Worked problem: barrier error from seven images on a Li jump path in silicon

Problem

A first-principles path calculation for a Li jump between two interstitial sites in silicon returns the energy at a finite set of configurations, called images. The highest of these energies is taken as the barrier. We want the error caused by this sampling.

Let s be the arc length along the minimum-energy path, from the initial site at s = 0 to the final site at s = L. Energies are measured from the initial site. There are N = 7 images between the two fixed end points. All lie on the path and are equally spaced:

sⱼ = jh, h = L/(N + 1), j = 0, 1, …, N + 1.

Represent the energy along the path by the model profile

E(s) = U sin²(πs/L) + Δ sin²(πs/(2L)),

with the assumed parameters U = 0.5 eV, Δ = 0.3 eV and L = 2.4 Å. The final site lies Δ above the initial one. All numerical results belong to this model and are not data for real silicon.

Take the forward jump rate as Γ = ν exp(−E‡/kT), where E‡ is the barrier, k is Boltzmann's constant and T is the temperature. The prefactor ν is the same for the true and the estimated rate.

(a) Bound the errors of the barrier and the rate for a general smooth profile.
(b) Evaluate the bounds for the model at 300 K and 600 K.
(c) Find the actual errors with seven images.
(d) Find the smallest N for which the bound limits the rate error to a factor r = 1.1 at 300 K.

Solution

(a) General bound

Let E(s) be twice continuously differentiable, with its maximum E‡ at an interior point s‡, the saddle, so that E′(s‡) = 0. Let κ be an upper bound on −E″ within a distance h/2 of s‡.

The grid point nearest to the saddle lies at s‡ + d, with |d| ≤ h/2. Taylor's theorem with the Lagrange remainder gives, for some ξ between s‡ and s‡ + d,

E(s‡ + d) = E‡ + ½E″(ξ)d² ≥ E‡ − ½κd² ≥ E‡ − κh²/8.

The highest sampled energy Ê is at least E(s‡ + d) and cannot exceed E‡. The barrier error δ = E‡ − Ê therefore obeys

0 ≤ δ ≤ κh²/8.

For a parabolic top, E = E‡ − ½κ(s − s‡)², the saddle curvature is −κ, and the upper limit is reached when the saddle lies midway between two images.

The estimated rate is Γ′ = ν exp(−Ê/kT). The prefactor cancels in the ratio, so Γ′/Γ = exp(δ/kT) and

1 ≤ Γ′/Γ ≤ exp(κh²/(8kT)).

Sampling thus lowers the barrier and raises the rate, or leaves both unchanged. A diffusion coefficient proportional to this one jump rate carries the same factor.

(b) Bounds for the model

Write c = cos(πs/L). Differentiating the profile twice and completing the square gives

E″ = (π/L)² [4Uc² + Δc/2 − 2U]
   = (π/L)² [4U(c + Δ/(16U))² − 2U − Δ²/(64U)].

The squared term is non-negative, so a bound on −E″ along the whole path is

κ = (π/L)² [2U + Δ²/(64U)] = 1.72 eV/Å².

The spacing is h = L/8 = 0.300 Å, and

κh²/8 = (1.72 eV/Å²)(0.300 Å)²/8 = 19.3 meV.

Since κ ∝ 1/L² and h ∝ L, this value is independent of the assumed path length. The rate bounds are:

At 300 K: kT = 25.9 meV, so Γ′/Γ ≤ 2.11.
At 600 K: kT = 51.7 meV, so Γ′/Γ ≤ 1.45.

(c) Actual errors

In terms of c the profile is

E = U(1 − c²) + Δ(1 − c)/2
  = U + Δ/2 + Δ²/(16U) − U(c + Δ/(4U))².

Because Δ < 4U, the last term vanishes at an interior point, where c = −Δ/(4U). Hence

s‡ = (L/π) arccos(−Δ/(4U)) = 1.32 Å,
E‡ = U + Δ/2 + Δ²/(16U) = 661.25 meV.

The seven images have these positions and energies:

j    s (Å)    E (meV)
1    0.30     84.6
2    0.60     293.9
3    0.90     519.4
4    1.20     650.0
5    1.50     634.2
6    1.80     506.1
7    2.10     361.8

Image 4 is the highest. It sits at s = L/2, where c = 0, so Ê = U + Δ/2 and

δ = Δ²/(16U) = 11.25 meV,

which is below the bound of 19.3 meV. The rate is overestimated by a factor exp(δ/kT) = 1.55 at 300 K and 1.24 at 600 K. For a symmetric jump, Δ = 0, image 4 lies on the saddle and δ = 0.

(d) Number of images

The condition exp(κh²/(8kT)) ≤ r, with h = L/(N + 1), becomes

N + 1 ≥ L √[κ/(8kT ln r)].

At 300 K the right-hand side is 22.4, so the smallest number is N = 22.

The bound falls as 1/(N + 1)², but the actual error depends on where the grid falls relative to the saddle. Taking the highest sampled energy in the same model gives δ = 0.28 meV with eight images and the larger value δ = 11.25 meV with nine. Adding an image can therefore increase the error, while the bound holds for every N.

The number of images N is varied in the figure, which compares the actual error δ with the bound κh²/8 at fixed U = 0.5 eV and Δ = 0.3 eV. The bound falls steadily and from N = 22 on lies below kT ln r = 2.46 meV, the barrier error that changes the rate by a factor r = 1.1 at 300 K. The actual error jumps up and down beneath the bound and is far smaller whenever an image lands close to the saddle.

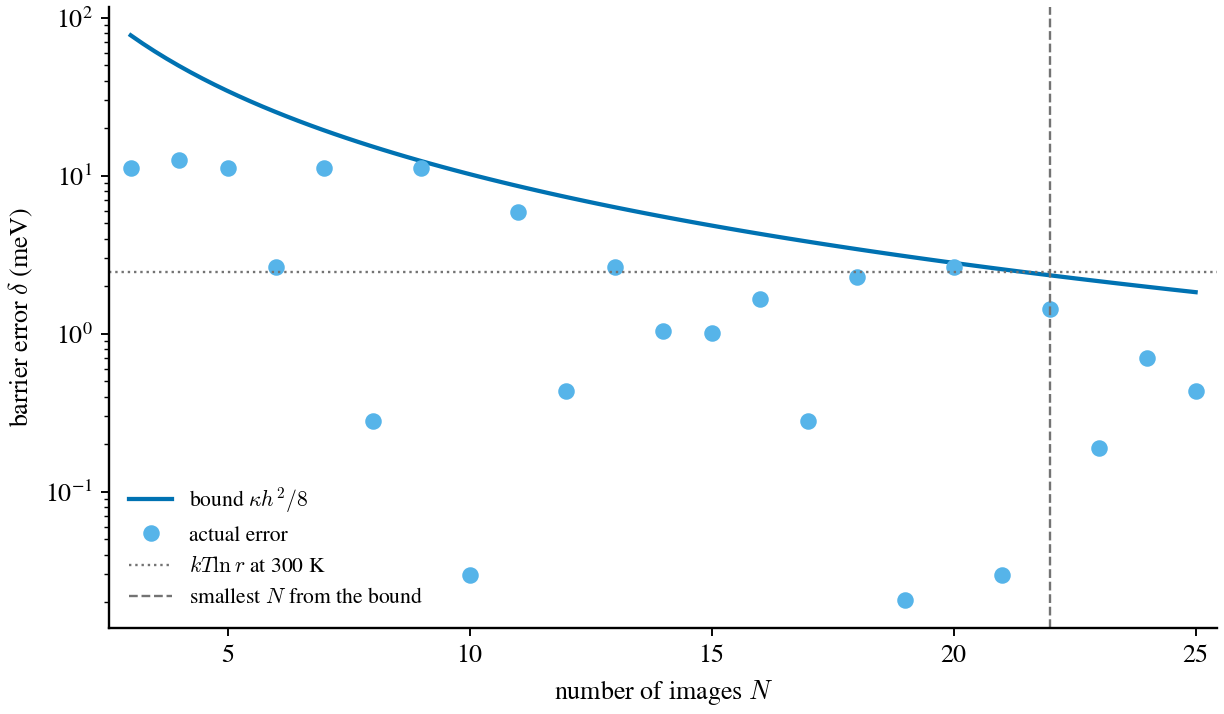

